\section*{How many oxygen atoms close the shells?}

\textbf{Student:} I have dimerised Si(001) below HfO$_2$(001), with a plane of oxygen between them. How many oxygen atoms belong in that plane if the interface is to insulate?

\textbf{Lecturer:} Fix the symbols first. All counts are per interface cell. $N_{\mathrm{O}}$ is the number of interfacial oxygen atoms, $N_{\mathrm{db}}$ the number of silicon dangling bonds, and $N_M$ the number of metal atoms in each metal plane. Each metal atom has $v$ valence electrons. The claim is
\begin{equation}
2N_{\mathrm{O}}=\frac{vN_M}{2}+N_{\mathrm{db}} .
\label{eq:rule}
\end{equation}
Closed shell means that each oxygen atom has a full octet, while the metal valence levels and the dangling-bond levels have handed over their electrons. I take these filled levels to be separated by a gap from the empty ones.

\subsection*{First derivation: counting electrons}

\textbf{Student:} Silicon and oxygen share a bond. Why say that silicon hands over an electron?

\textbf{Lecturer:} It is a rule for assigning electrons. The dangling bond brings one electron to the Si--O bond, and the two-electron bond is assigned to oxygen. The rule fixes how many electrons fill the bonding levels, whatever the shape of the charge cloud.

An oxygen atom has six valence electrons and needs two more for its octet. The interfacial plane therefore needs $2N_{\mathrm{O}}$. The dangling bonds supply $N_{\mathrm{db}}$. The metal plane nearest the silicon holds $vN_M$ valence electrons and gives half to each side, so it supplies $vN_M/2$. Equating need and supply gives Eq.~\eqref{eq:rule}.

\textbf{Student:} The half is what I don't accept. You put it in by hand.

\textbf{Lecturer:} Then remove it. Take a film between two silicon crystals, with the same composition at both interfaces. It has $n$ metal planes and $n-1$ inner oxygen planes. In the bulk oxide each metal plane is matched by one oxygen plane, so neutrality puts $vN_M/2$ oxygen atoms in each inner plane. The electrons supplied and needed by the whole film are
\begin{align}
\text{supply}&=n\,vN_M+2N_{\mathrm{db}},\\
\text{need}&=2\,(2N_{\mathrm{O}})+(n-1)\,2\,\frac{vN_M}{2}.
\end{align}
Their difference is
\begin{equation}
\text{supply}-\text{need}=vN_M+2N_{\mathrm{db}}-4N_{\mathrm{O}}=2\Delta,
\end{equation}
with
\begin{equation}
\Delta=\frac{vN_M}{2}+N_{\mathrm{db}}-2N_{\mathrm{O}} .
\label{eq:delta}
\end{equation}
The thickness $n$ has dropped out. All octets are filled with no electron left over when $\Delta=0$, which is Eq.~\eqref{eq:rule}. The half now comes from dividing the film's balance between two equal interfaces.

\textbf{Student:} And if $\Delta$ isn't zero?

\textbf{Lecturer:} For $\Delta>0$ each interface has $\Delta$ electrons too many, and they must enter levels above the gap. For $\Delta<0$ it has $|\Delta|$ too few, and holes remain in the levels that should be full.

\subsection*{Second derivation: the field in the oxide}

\textbf{Student:} That total could balance while one interface has a surplus and the other a shortage. Can you test a single interface?

\textbf{Lecturer:} Yes, with Gauss's law. Close all the shells by assumption and ask whether the resulting charges can stay there.

Let $z$ point from the silicon into the oxide, let $e>0$ be the elementary charge and let $A$ be the cell area. Treat each atomic plane as uniformly charged. The silicon surface has charge $+eN_{\mathrm{db}}$, the interfacial oxygen plane $-2eN_{\mathrm{O}}$, each metal plane $+evN_M$ and each further oxygen plane $-evN_M$. The planes lie in a linear medium of relative permittivity $\varepsilon_r$, and there is no field inside the silicon.

Between the interfacial oxygen and the first metal plane, the field is
\begin{equation}
E_1=\frac{e}{\varepsilon_0\varepsilon_r A}\left(N_{\mathrm{db}}-2N_{\mathrm{O}}\right).
\end{equation}
Beyond the metal plane it is
\begin{equation}
E_2=\frac{e}{\varepsilon_0\varepsilon_r A}\left(N_{\mathrm{db}}-2N_{\mathrm{O}}+vN_M\right).
\end{equation}
The next oxygen plane brings the field back to $E_1$, and the pattern repeats. Let $d_1$ be the distance from an oxygen plane to the next metal plane, and $d_2$ the distance from there to the next oxygen plane. The mean field over one period is
\begin{equation}
\bar E=\frac{d_1E_1+d_2E_2}{d_1+d_2}
=\frac{e}{\varepsilon_0\varepsilon_r A}\left(N_{\mathrm{db}}-2N_{\mathrm{O}}+\frac{d_2}{d_1+d_2}\,vN_M\right).
\label{eq:mean}
\end{equation}
For the ideal fluorite stacking along (001) the planes are equally spaced, $d_1=d_2=d$, and
\begin{equation}
\bar E=\frac{e\,\Delta}{\varepsilon_0\varepsilon_r A},
\label{eq:field}
\end{equation}
with the same $\Delta$ as in Eq.~\eqref{eq:delta}.

\textbf{Student:} Fine, there is a field. Why does that forbid closed shells?

\textbf{Lecturer:} Put a second silicon crystal at the far end, also free of field. By Gauss's law the whole stack is then neutral. Each added oxide period shifts the bands of one crystal against those of the other by $2de\bar E$, while the contributions of the two ends stay fixed. If $\bar E\neq0$, a thick enough film lifts the valence-band edge of one crystal above the conduction-band edge of the other. Electrons then lower their energy by crossing, and the assumed closed-shell state is not the ground state. Closed shells at every thickness therefore require $\bar E=0$. By Eq.~\eqref{eq:field} this means $\Delta=0$, which is Eq.~\eqref{eq:rule} again.

\subsection*{The dimerised surface}

\textbf{Student:} Now give me my oxygen count.

\textbf{Lecturer:} Take the $2\times1$ cell, which holds one dimer and so two surface silicon atoms. With one dangling bond on each, $N_{\mathrm{db}}=2$. Model the oxide as lattice-matched fluorite HfO$_2$ with one hafnium atom per surface silicon atom, so $N_M=2$ and $v=4$. Equation~\eqref{eq:rule} gives
\begin{equation}
N_{\mathrm{O}}=\frac12\left(\frac{vN_M}{2}+N_{\mathrm{db}}\right)=3.
\end{equation}

\textbf{Student:} A bulk oxygen plane has 4 atoms in that cell. I would rather keep the plane complete.

\textbf{Lecturer:} Then each interface is short of 2 electrons per cell. To turn that into a density, assume a model surface mesh of side 0.4 nm, so that $A$ is twice its square. The shortage is 6.25 electrons per nm$^2$.

For the field, assume also a plane spacing $d$ of 0.13 nm and $\varepsilon_r=20$. With shells closed by assumption, each oxide period shifts the bands by 1.47 eV in this model. That exceeds the fundamental gap of silicon, 1.12 eV at 300 K (compiled values, Wing 2021).

With three interfacial oxygen atoms the electron's potential energy returns to its starting value after each oxide period, whereas with four it ends each period 1.47 eV lower. The plot follows this energy through four periods above the dimerised surface, measured from the interfacial oxygen plane, with closed shells assumed and $N_{\mathrm{db}}=2$, a mesh side of 0.4 nm, $d=0.13$ nm and $\varepsilon_r=20$ held fixed.

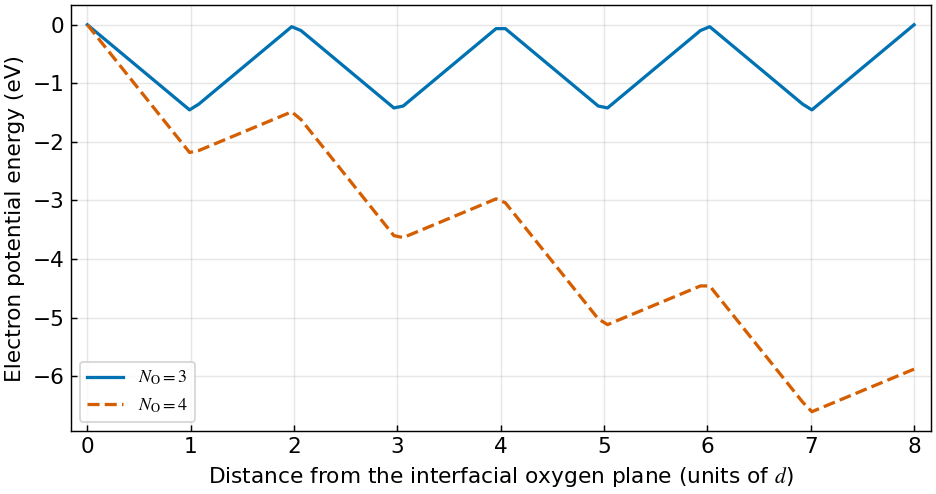

\textbf{Student:} Does any silicon surface suit the complete plane?

\textbf{Lecturer:} The undimerised one does. Each surface atom there has two of its four bonds pointing to silicon atoms below, so two dangle. That makes $N_{\mathrm{db}}=4$ in the same cell, and the rule gives $N_{\mathrm{O}}=4$. Forming the dimer removes two dangling bonds per cell, and with them the need for one oxygen atom.

\subsection*{What each route assumes}

\textbf{Student:} Both routes use the same formal charges. How independent are they?

\textbf{Lecturer:} They share the assignment of electrons: two gained by each oxygen atom, $v$ given by each metal atom, one given by each dangling bond. They also share the bulk composition of the inner planes. They differ in what produces the half.

\begin{itemize}
\item \textbf{Electron counting} assumes that the metal plane shares its electrons equally between its sides. In the film version, this is replaced by two interfaces of equal composition. It needs no plane spacings, no permittivity and no electrostatics. It also needs a gap between the filled and empty levels, because a balanced count alone does not create one.
\item \textbf{The field argument} assumes uniformly charged planes in a linear medium, field-free silicon, equally spaced oxide planes, and closed shells that persist at every thickness. It needs neither equal sharing nor a second interface of the same composition.
\end{itemize}

\textbf{Student:} Suppose the oxide planes are not equally spaced. Which route do I believe?

\textbf{Lecturer:} Look at what each one tests. Put the balanced count $\Delta=0$ into Eq.~\eqref{eq:mean}:
\begin{equation}
\bar E=\frac{e\,vN_M}{\varepsilon_0\varepsilon_r A}\left(\frac{d_2}{d_1+d_2}-\frac12\right).
\end{equation}
The film can have the right total number of electrons and still contain a mean field, which drives electrons from one end to the other as the film thickens. Your objection to the total was sound: it does not test each interface separately. With equal spacing the bracket vanishes, and both routes give Eq.~\eqref{eq:rule}.

\textbf{Student:} And if the interfacial oxygen moves closer to the silicon?

\textbf{Lecturer:} That distance does not enter $\bar E$. It changes the fixed potential step at the interface, and so the band alignment, but it leaves the required number of oxygen atoms unchanged.